Etched depth needed to build an aluminium fluoride stop: GaAs on AlAs in a BCl₃/SF₆ plasma

A layer that stops an etch by forming aluminium fluoride has to give up part of its own thickness, because the aluminium in the fluoride comes out of that layer. This problem finds the lost thickness from an aluminium balance and uses it to size a stop layer for a given overetch.

PROBLEM

A GaAs layer lies on an AlAs stop layer of thickness L = 2 nm. Across the wafer the GaAs thickness ranges from H − ΔH to H + ΔH, with H = 500 nm and ΔH = 20 nm. The wafer is etched in a BCl₃/SF₆ plasma for a total time t_tot = 150 s. To compare compositions, write the stop layer as AlₓGa₁₋ₓAs, where x is the fraction of group-III sites that hold aluminium. AlAs has x = 1.

The following values are assumed parameters of a model, and all results below belong to that model.

• Density of group-III atoms, taken as the same for every x: n = 2.2 × 10²² cm⁻³.
• Aluminium held as fluoride per unit area at full coverage: N_s = 2 × 10¹⁵ cm⁻².
• Etch rate of a fluoride-free surface, taken as the same for GaAs and for every x, and as uniform across the wafer: R₀ = 4 nm/s.
• Ion flux, used in part (d): Γ = 4 × 10¹⁵ cm⁻² s⁻¹.
• Mean number of aluminium atoms removed by an ion that strikes fluoride, used in part (d): Y = 0.01.

The model rests on five premises.

1. Chlorine from the BCl₃ carries gallium and arsenic away as volatile products. Fluorine from the SF₆ binds every released aluminium atom at once as AlF₃.

2. The fluoride remains on the surface.

3. Each retained aluminium atom blocks an area 1/N_s, called a site, chosen at random among the sites that are still open. Open sites etch at R₀ and blocked sites do not etch. The coverage θ is the fraction of sites that are blocked.

4. Open and blocked sites mix so quickly that every point of the etch front advances at the mean rate. The front therefore stays flat. Depth and coverage are treated as continuous variables.

5. The stop layer has a uniform composition and an abrupt top, and it carries no fluoride at the moment when the GaAs above it clears.

Tasks

(a) Derive the coverage and the etched depth as functions of time, and find the depth at which the etch stops.

(b) For AlAs, find that depth, the time constant, the time needed to reach a coverage of 0.99, and the thickness left at the end of the process.

(c) Repeat the calculation for x = 0.6 and x = 0.3. Find the smallest aluminium fraction for which a layer of thickness L holds.

(d) Replace premise 2 by ion removal of the fluoride. Find the steady selectivity, the depth etched and the longest allowed process time.

(e) Change premise 3 so that an aluminium atom can settle on any site, open or blocked. Decide whether the depth still saturates.

(f) Change premise 4 so that a blocked site stays where it formed. Find the fraction of the area at which the AlAs is pierced, and the thickness that lowers this fraction to 0.001.

Each of the parts (d), (e) and (f) changes one premise and keeps the other four.

SOLUTION

Conventions and exposure times

At each place on the wafer, the time t is counted from the moment when the GaAs clears there. The depth d is measured downward from the top of the stop layer. Breakthrough means that d reaches L. The formulas for d(t) are derived for a layer of unlimited thickness, and with a flat front they apply to the given layer as long as d ≤ L.

The thinnest GaAs clears after

(H − ΔH)/R₀ = 480 nm / (4 nm/s) = 120 s,

and the thickest after

(H + ΔH)/R₀ = 520 nm / (4 nm/s) = 130 s.

Subtracting these times from t_tot shows that the stop layer is exposed for between t_min = 20 s and t_max = 30 s. The longest exposure sets the thickness required. In that time the plasma would remove R₀t_max = 120 nm of unprotected material.

In nanometre units the two densities are n = 22 nm⁻³ and N_s = 20 nm⁻².

(a) Coverage and depth

The open fraction of the surface is 1 − θ. By premises 3 and 4 the front advances at the rate

R = dd/dt = R₀(1 − θ).   (1)

Etching a slice of thickness δd releases x·n·δd aluminium atoms per unit area. By premises 1 to 3 each of these atoms stays and blocks a new site. The surface starts clean, so the aluminium held on it equals all the aluminium released down to the depth d:

N_s·θ = x·n·d.   (2)

Both sides are atoms per unit area, since nm⁻³ × nm = nm⁻². Setting θ = 1 in equation (2) gives the depth that contains enough aluminium for a complete cover:

d_s = N_s/(x·n).   (3)

Equation (2) can now be read as θ = d/d_s. The coverage cannot exceed 1, so the balance implies d ≤ d_s however the etch rate varies in time.

To find the time dependence, differentiate equation (2) and insert equation (1):

dθ/dt = (x·n·R₀/N_s)(1 − θ) = (1 − θ)/τ,

where the time constant is

τ = N_s/(x·n·R₀) = d_s/R₀.   (4)

Separating the variables gives dθ/(1 − θ) = dt/τ. Integration from θ = 0 at t = 0 gives −ln(1 − θ) = t/τ, and therefore

θ(t) = 1 − exp(−t/τ) = 1 − exp(−x·n·R₀·t/N_s).   (5)

The depth follows from d = d_s·θ:

d(t) = d_s[1 − exp(−t/τ)].   (6)

Differentiating equation (6) gives R = R₀·exp(−t/τ), which agrees with equations (1) and (5). The front enters the stop layer at the full rate R₀, slows exponentially, and approaches the depth d_s = N_s/(x·n).

The rate R₀ appears in τ and is absent from d_s. Doubling R₀ halves the time needed to build the stop and leaves the thickness consumed unchanged, because the same number of aluminium atoms has to be released.

(b) Numbers for AlAs

With x = 1, equations (3) and (4) give

d_s = 20 nm⁻² / (1 × 22 nm⁻³) = 0.909 nm,

τ = 0.909 nm / (4 nm/s) = 0.227 s.

Equations (1), (5) and (6) then give the build-up of the stop.

t/τ | t (s) | θ | d (nm) | R (nm/s)
0 | 0 | 0 | 0 | 4
1 | 0.227 | 0.632 | 0.575 | 1.47
2 | 0.455 | 0.865 | 0.786 | 0.541
3 | 0.682 | 0.950 | 0.864 | 0.199
5 | 1.14 | 0.993 | 0.903 | 0.0270

Solving equation (5) for the time, a coverage of 0.99 is reached at

t = −τ·ln(1 − θ) = 0.227 s × 4.61 = 1.05 s,

when the depth is 0.900 nm.

The shortest exposure on the wafer lasts t_min/τ = 88 time constants. To the figures printed, the depth therefore equals d_s everywhere, and the AlAs left is

L − d_s = 2 nm − 0.909 nm = 1.09 nm.

The spread of ±20 nm in the GaAs thickness has dropped out of the final position of the front relative to the stop layer.

Premise 1 places a requirement on the fluorine supply. Aluminium is released at the flux x·n·R, which is largest at t = 0:

x·n·R₀ = 22 nm⁻³ × 4 nm/s = 88 nm⁻² s⁻¹.

Each AlF₃ unit takes three fluorine atoms. For the premise to hold from the start, the plasma must deliver at least 3x·n·R₀ = 2.64 × 10¹⁶ fluorine atoms per cm² per second.

(c) Dependence on the aluminium fraction

Both d_s and τ are proportional to 1/x, since a layer with less aluminium has to be etched deeper to supply the same N_s.

x | d_s (nm) | τ (s) | d_s/L
1 | 0.909 | 0.227 | 0.455
0.6 | 1.52 | 0.379 | 0.758
0.3 | 3.03 | 0.758 | 1.52

By equation (6), d stays below d_s at every finite time and comes arbitrarily close to it. The layer therefore holds for any exposure if d_s ≤ L, and it is pierced in a finite time if d_s > L. The condition for holding can be written as

x·n·L ≥ N_s.   (7)

In words, the layer must contain at least as much aluminium per unit area as a complete fluoride cover. Composition and thickness enter through their product x·L. For the given thickness the smallest fraction is

x_min = N_s/(n·L) = 20 nm⁻² / (22 nm⁻³ × 2 nm) = 0.455.

The layer with x = 0.6 holds and keeps 0.485 nm. The layer with x = 0.3 is used up when its coverage has reached L/d_s = 0.660. Setting d = L in equation (6) gives its breakthrough time:

t_b = −τ·ln(1 − L/d_s) = 0.758 s × 1.08 = 0.817 s.

This is shorter than t_min, so that layer fails over the whole wafer.

(d) Ion removal of the fluoride

Let ions strike all sites with equal probability, and let the aluminium that they remove leave the surface for good. A fraction θ of the ions lands on fluoride, so aluminium is lost at the flux Y·Γ·θ. The balance becomes

N_s·dθ/dt = x·n·R₀(1 − θ) − Y·Γ·θ.   (8)

Define the dimensionless ratio of the largest removal flux to the largest release flux:

κ = Y·Γ/(x·n·R₀).

Dividing equation (8) by x·n·R₀ gives τ·dθ/dt = 1 − (1 + κ)θ. This linear equation has the steady value θ_∞ = 1/(1 + κ) and the time constant τ₁ = τ/(1 + κ). Its solution with θ(0) = 0 is

θ(t) = θ_∞[1 − exp(−t/τ₁)].   (9)

Insert this into equation (1):

R = R₀(1 − θ_∞) + R₀·θ_∞·exp(−t/τ₁).

Integration from 0 to t gives

d(t) = R_∞·t + d₀[1 − exp(−t/τ₁)],   (10)

with

R_∞ = R₀(1 − θ_∞) = R₀·κ/(1 + κ),

d₀ = R₀·θ_∞·τ₁ = d_s/(1 + κ)².

For κ = 0, equation (10) reduces to equation (6). For κ > 0 the depth no longer saturates. It approaches a straight line of slope R_∞ and intercept d₀, because aluminium lost to the ions has to be replaced from the layer. Since 1 − R_∞/R₀ = 1/(1 + κ), the depth needed to build the stop can be recovered from that line as d_s = d₀/(1 − R_∞/R₀)².

The steady selectivity is the GaAs rate divided by the residual rate of the stop layer:

S = R₀/R_∞ = 1 + 1/κ = 1 + x·n·R₀/(Y·Γ).   (11)

N_s is absent from equation (11). The steady selectivity therefore does not determine d_s, and the two have to be known separately to size a layer.

For AlAs, with Γ = 40 nm⁻² s⁻¹, the numbers are

Y·Γ = 0.400 nm⁻² s⁻¹,

κ = 0.400 nm⁻² s⁻¹ / (88 nm⁻² s⁻¹) = 0.00455,

θ_∞ = 0.9955, τ₁ = 0.226 s, d₀ = 0.901 nm,

R_∞ = 0.0181 nm/s, S = 221.

At the longest exposure the exponential in equation (10) does not affect the printed figures, and

d(t_max) = 0.0181 nm/s × 30 s + 0.901 nm = 1.44 nm.

At the shortest exposure the depth is 1.26 nm. The AlAs holds, with between 0.556 nm and 0.737 nm left.

An estimate from the steady selectivity would give R₀t_max/S = 0.543 nm, which is less than half of d(t_max) because it omits d₀. Averaged over the exposure, the selectivity is R₀t_max/d(t_max) = 83.1, against the steady value of 221.

Setting the straight line equal to L gives the breakthrough time:

t_b = (L − d₀)/R_∞ = 1.10 nm / (0.0181 nm/s) = 60.7 s.

Here t_b/τ₁ = 268, so the omitted exponential again leaves the printed figures unchanged. The total process time must be at least 130 s to clear the thickest GaAs. It must stay below 120 s + 60.7 s = 181 s to keep the stop layer under the thinnest GaAs. The given t_tot lies inside this window.

The same formulas applied to x = 0.6 give d₀ = 1.49 nm, R_∞ = 0.0301 nm/s and t_b = 16.9 s. This is shorter than t_min. The layer that held in part (c) thus fails over the whole wafer once ions remove the fluoride.

A sizing rule follows directly from the balance. The first term on the right of equation (8) is x·n·dd/dt, so integration from 0 to t gives

x·n·d = N_s·θ + Y·Γ·∫θ dt.

Since θ < 1, the right side is less than N_s + Y·Γ·t. A sufficient condition for the layer to hold is therefore

x·n·L ≥ N_s + Y·Γ·t_max.   (12)

The first term on the right builds the cover, and the second is an upper bound on the aluminium needed to maintain it. For AlAs, condition (12) asks for

L ≥ (20 nm⁻² + 12 nm⁻²) / (22 nm⁻³) = 1.45 nm,

which exceeds the depth from equation (10) by less than 1 percent. For the given thickness it asks for x ≥ 0.727.

(e) Aluminium that can settle on blocked sites

Restore premise 2, and let each released atom choose among all sites with equal probability. An atom that lands on a blocked site stays there and blocks nothing new.

Take a patch of M sites on which m atoms have settled independently. A given site is still open with probability (1 − 1/M)^m. For a large patch at fixed m/M this tends to exp(−m/M). The number of atoms per site is m/M = x·n·d/N_s = d/d_s, so equation (2) is replaced by

θ = 1 − exp(−d/d_s).   (13)

Equation (1) becomes dd/dt = R₀·exp(−d/d_s). Separating the variables and integrating from d = 0 at t = 0 gives d_s[exp(d/d_s) − 1] = R₀t, or

d(t) = d_s·ln(1 + t/τ).   (14)

Inserting this into equation (13) gives θ = t/(t + τ). The open fraction now falls as τ/(t + τ), and its time integral grows without limit. The depth does not saturate, even though no aluminium leaves the surface. The finite limit in part (a) rests on the premise that every retained atom blocks a site that was open.

For a thick AlAs layer, the longest exposure gives

d = 0.909 nm × ln(133) = 4.45 nm,

which is more than L. The given layer is pierced at

t_b = τ[exp(L/d_s) − 1] = 0.227 s × 8.03 = 1.82 s.

The plot below compares the depths of parts (a), (d) and (e) in a thick AlAs layer on a logarithmic time axis, with d_s = 0.909 nm, τ = 0.227 s and, for part (d), κ = 0.00455. The three curves start together, but only that of part (a) levels off at d_s and stays below L = 2 nm at all times. With ion removal the depth reaches L after 60.7 s, later than t_max, whereas with aluminium settling on any site it does so after 1.82 s, well before t_min.

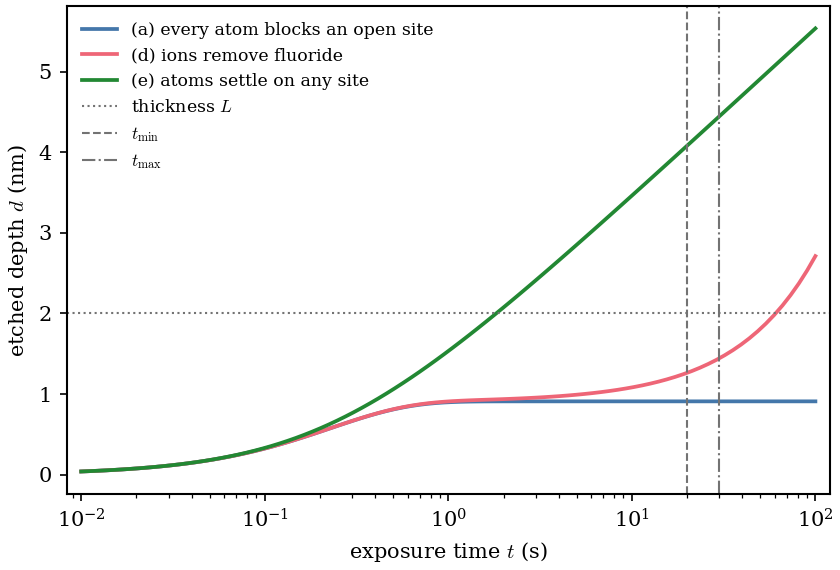

(f) Blocked sites that stay in place

Restore premise 3, and let each site be etched straight down at R₀, with no sideways etching, until it is blocked. An open site has the area 1/N_s and releases on average x·n·R₀/N_s = 1/τ aluminium atoms per unit time. Take blocking to be a random event with this constant rate, so that an open site is blocked during δt with probability δt/τ.

In a thick layer the probability P that a site is still open then obeys dP/dt = −P/τ, which gives P = exp(−t/τ). The coverage 1 − P is again equation (5). The mean depth is R₀ times the time integral of P, which is again equation (6).

The individual sites, however, stop at different depths. A site reaches the depth z if it stays open for the time z/R₀, and this has the probability exp(−z/(R₀τ)) = exp(−z/d_s). The final depths are thus distributed exponentially with the mean d_s. Once the exposure exceeds L/R₀ = 0.500 s, as it does over the whole wafer, the fraction of the area pierced is

f = exp(−L/d_s) = exp(−2.20) = 0.111.   (15)

Solving equation (15) for the thickness, a pierced fraction of 0.001 requires

L = d_s·ln(1/f) = 0.909 nm × 6.91 = 6.28 nm.

With fixed sites, d_s is the mean penetration, and each further thickness d_s·ln 10 = 2.09 nm lowers the pierced fraction by a factor of ten.

ANSWERS

(a) Under premises 1 to 5, θ = 1 − exp(−x·n·R₀·t/N_s) and d = d_s·θ. The depth saturates at d_s = N_s/(x·n).

(b) For the model AlAs, d_s = 0.909 nm and τ = 0.227 s. The coverage reaches 0.99 after 1.05 s, and 1.09 nm of the layer is left.

(c) For x = 0.6, d_s = 1.52 nm and the layer holds. For x = 0.3, d_s = 3.03 nm and the layer is pierced after 0.817 s. The smallest fraction that holds is 0.455.

(d) With ion removal, the steady selectivity is 221, the greatest depth is 1.44 nm, and the process time must stay below 181 s.

(e) If aluminium can settle on blocked sites, the depth grows as d_s·ln(1 + t/τ), and the AlAs is pierced after 1.82 s.

(f) If blocked sites stay in place, a fraction 0.111 of the area is pierced. Lowering it to 0.001 takes 6.28 nm of AlAs.